\section{Separating trap and depletion capacitance in a hot 4H-SiC MOSFET}

\subsection*{The readings}

A model long-channel $n$-channel MOSFET on $p$-type 4H-SiC is held at 450 K, with a standard error of 2 K, and at a drain--source voltage $V_D=$ 1 V. The task is to infer its interface-trap density $D_{it}$ and its depletion capacitance per area $C_d$. The table gives the gate--source voltage $V_G$ that sets the drain current to $I_m=10^m I_0$, with $I_0=$ 10⁻¹¹ A, at two values of the source--body reverse bias $V_{SB}$. All readings were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
$m$ & $V_G$ (V) at $V_{SB}=$ 0.3 V & $V_G$ (V) at $V_{SB}=$ 0.7 V\\
\hline
0 & 2.309 & 2.602\\
1 & 2.664 & 2.975\\
2 & 3.034 & 3.327\\
3 & 3.391 & 3.698\\
\hline
\end{tabular}
\end{center}

Each gate voltage has an independent standard error $\sigma_V=$ 5 mV, rounding included. Currents and body biases are treated as free of error. A separate reading gives the oxide capacitance per area, $C_{ox}=$ 6.9 × 10⁻⁸ F/cm$^2$, with standard error $\sigma_C=$ 10⁻⁹ F/cm$^2$.

\subsection*{The model}

Let $q>0$ be the elementary charge and $\beta=q/(kT)$. The electron quasi-Fermi level lies at $-qV$ relative to its value at the source, so $V$ runs from 0 at the source to $V_D$ at the drain. Let $v_G$ and $v_B$ be the changes of $V_G$ and $V_{SB}$ from a reference point in weak inversion, and let $\psi$ be the change of surface potential from its value at the source at that point.

The interface traps exchange electrons with the channel and follow its local quasi-Fermi level during the gate sweep. With $D_{it}$ constant over the energies visited, and $f$ the Fermi function, their capacitance per area is
\begin{equation}
C_{it}=q^2D_{it}\int\left(-\frac{\partial f}{\partial E}\right)dE=q^2D_{it}.
\end{equation}
Here $D_{it}$ counts states per area and per energy, the energy being in joules when SI units are inserted.

In weak inversion the mobile charge is left out of the charge balance. With $C_d$ constant over the potentials visited, the balance at each point of the channel is
\begin{equation}
C_{ox}(v_G-\psi)=C_d(\psi+v_B)+C_{it}(\psi-V).
\end{equation}
The last term contains $\psi-V$ because trap filling depends on the distance between the quasi-Fermi level and the band edge. With $C_\Sigma=C_{ox}+C_d+C_{it}$, the solution is
\begin{equation}
\psi=\frac{C_{ox}v_G-C_dv_B+C_{it}V}{C_\Sigma}.
\end{equation}

The electrons are non-degenerate, with sheet density $n=n_0e^{\beta(\psi-V)}$ and constant $n_0$. For constant mobility $\mu$, channel width $W$ and length $L$, the gradual-channel current is
\begin{align}
I&=q\mu\frac{W}{L}\int_0^{V_D}n\,dV\nonumber\\
&=\frac{q\mu Wn_0}{L\beta a}\,
\exp\!\left[\frac{\beta(C_{ox}v_G-C_dv_B)}{C_\Sigma}\right]
\left(1-e^{-\beta aV_D}\right),
\end{align}
where $a=(C_{ox}+C_d)/C_\Sigma$. The drain factor in the last bracket does not depend on the gate voltage. It tends to 1 when $V_D\gg kT/(qa)$.

Two slopes follow. At fixed body bias, the gate swing per decade of current is
\begin{equation}
S=\ln(10)\left(\frac{\partial\ln I}{\partial V_G}\right)^{-1}
=S_0\left(1+\frac{C_d+C_{it}}{C_{ox}}\right),\qquad
S_0=\ln(10)\frac{kT}{q}.
\end{equation}
At fixed current, the exponent must stay constant, so
\begin{equation}
\eta=\left(\frac{\partial V_G}{\partial V_{SB}}\right)_I=\frac{C_d}{C_{ox}}.
\end{equation}
Since $C_{ox}>0$ and $C_d,C_{it}\ge0$, the swing in this model cannot fall below $S_0$, which is 89.3 mV per decade here. The swing contains the sum $C_d+C_{it}$. The body-bias shift contains $C_d$ without $C_{it}$, because fixed current fixes $\psi-V$ at the source and, with it, the trap filling along the channel.

\subsection*{Slopes from the table}

Let $V_{mj}$ be the entry in row $m$ and column $j=1,2$, and let $\Delta$ be the difference between the two body biases. The model predicts two parallel straight lines in $m$. Measured from their means, the values of $m$ are $\mp3/2$ and $\mp1/2$, and the design is balanced. Least squares therefore gives
\begin{align}
S&=\frac1{10}\sum_{j=1}^{2}\left[\frac32(V_{3j}-V_{0j})+\frac12(V_{2j}-V_{1j})\right],\\
\eta&=\frac1{4\Delta}\sum_{m=0}^{3}(V_{m2}-V_{m1}).
\end{align}
The two estimates have zero covariance, since their coefficient vectors are orthogonal. The sums of squared coefficients give
\begin{equation}
\sigma_S=\frac{\sigma_V}{\sqrt{10}},\qquad
\sigma_\eta=\frac{\sigma_V}{\sqrt2\,\Delta}.
\end{equation}
The results are $S=$ 363 mV per decade, with standard error 1.6 mV per decade, and $\eta=$ 0.752, with standard error 0.0088.

Parallelism can be tested. Fitted separately, the columns have slopes that differ by 2.4 mV per decade. The standard error of this difference is $\sigma_V\sqrt{2/5}=$ 3.2 mV per decade, so the difference lies within one standard error.

The current exponent $m$ is the horizontal coordinate in the figure, which shows the gate-voltage readings and their joint least-squares fit at $T=$ 450 K and $V_D=$ 1 V, for $V_{SB}=$ 0.3 V and 0.7 V. The readings lie close to two parallel lines, whose common slope is $S$. The line for the larger body bias lies higher by $\eta\Delta=$ 0.301 V.

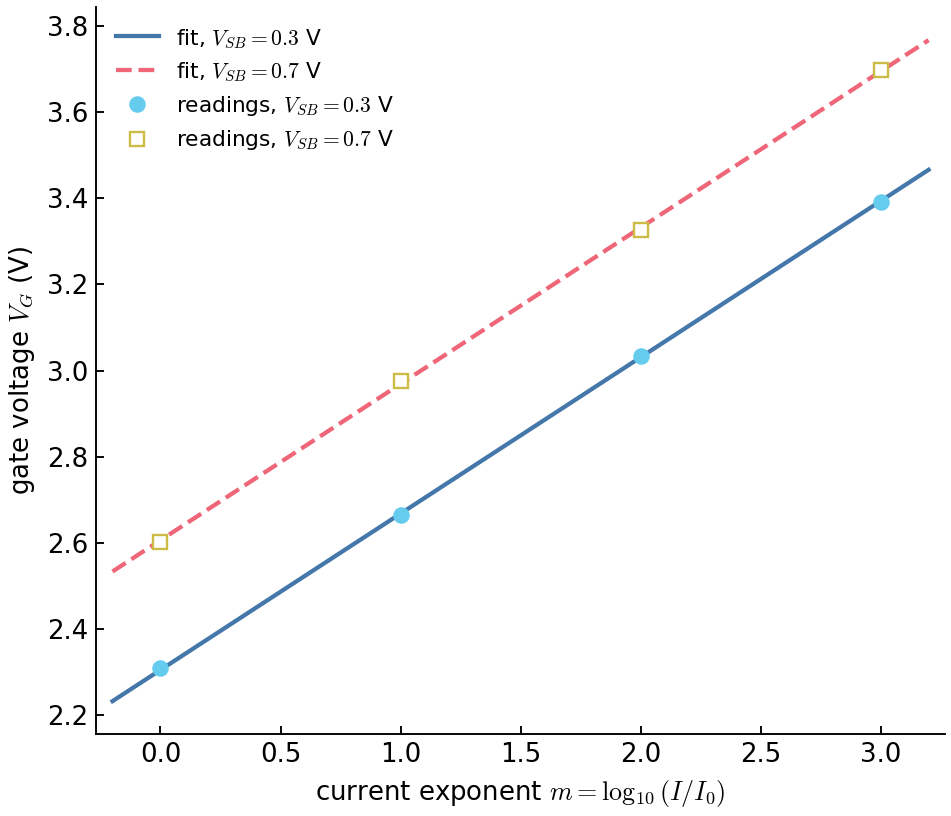

\subsection*{Inversion}

Solving the two slope relations for the unknowns gives
\begin{equation}
C_d=\eta C_{ox},\qquad
D_{it}=\frac{C_{ox}}{q^2}\left(\frac{S}{S_0}-1-\eta\right).
\end{equation}
The ratio $S/S_0$ is 4.06. Hence $C_d=$ 5.19 × 10⁻⁸ F/cm$^2$ and $C_{it}=$ 1.59 × 10⁻⁷ F/cm$^2$, which corresponds to $D_{it}=$ 9.95 × 10¹¹ cm$^{-2}$\,eV$^{-1}$.

The data also fix the width of the energy interval over which $D_{it}$ was assumed constant. At the source, three decades of current move the quasi-Fermi level by $3qS_0$ relative to the band edge. From source to drain it moves by a further $qaV_D$, with $a=(1+\eta)S_0/S$. Apart from the thermal width of the Fermi step, the interval is 0.699 eV wide. This is 21\% of the compiled band gap of 3.26 eV (Deguchi, 2016; temperature not stated).

\subsection*{How the errors carry through}

The errors of $S$, $\eta$, $T$ and $C_{ox}$ are taken as uncorrelated. Because $S_0\propto T$, the derivative of $S/S_0$ with respect to $T$ is $-S/(S_0T)$. To first order,
\begin{equation}
\sigma_D^2=\frac{C_{ox}^2}{q^4}
\left[\left(\frac{\sigma_S}{S_0}\right)^2+\sigma_\eta^2
+\left(\frac{S}{S_0}\frac{\sigma_T}{T}\right)^2\right]
+\left(D_{it}\frac{\sigma_C}{C_{ox}}\right)^2,
\end{equation}
and
\begin{equation}
\sigma_{C_d}^2=(C_{ox}\sigma_\eta)^2+(\eta\sigma_C)^2.
\end{equation}

\begin{center}
\begin{tabular}{lc}
\hline
Source of error & Contribution to $\sigma_D$ (cm$^{-2}$\,eV$^{-1}$)\\
\hline
swing $S$ & 7.6 × 10⁹\\
body-bias slope $\eta$ & 3.8 × 10⁹\\
temperature $T$ & 7.8 × 10⁹\\
oxide capacitance $C_{ox}$ & 1.4 × 10¹⁰\\
\hline
\end{tabular}
\end{center}

Added in quadrature, these give $\sigma_D=$ 1.8 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$, or 1.9\% of $D_{it}$. The oxide capacitance makes the largest contribution. For the depletion capacitance, $\sigma_{C_d}=$ 9.7 × 10⁻¹⁰ F/cm$^2$.

If the body-bias data were ignored and $C_d$ set to zero, the inferred trap density would rise by $\eta C_{ox}/q^2=$ 3.24 × 10¹¹ cm$^{-2}$\,eV$^{-1}$. This shift exceeds $\sigma_D$, and more precise swing data would not remove it. The second slope is what turns a measured sum of capacitances into a trap density.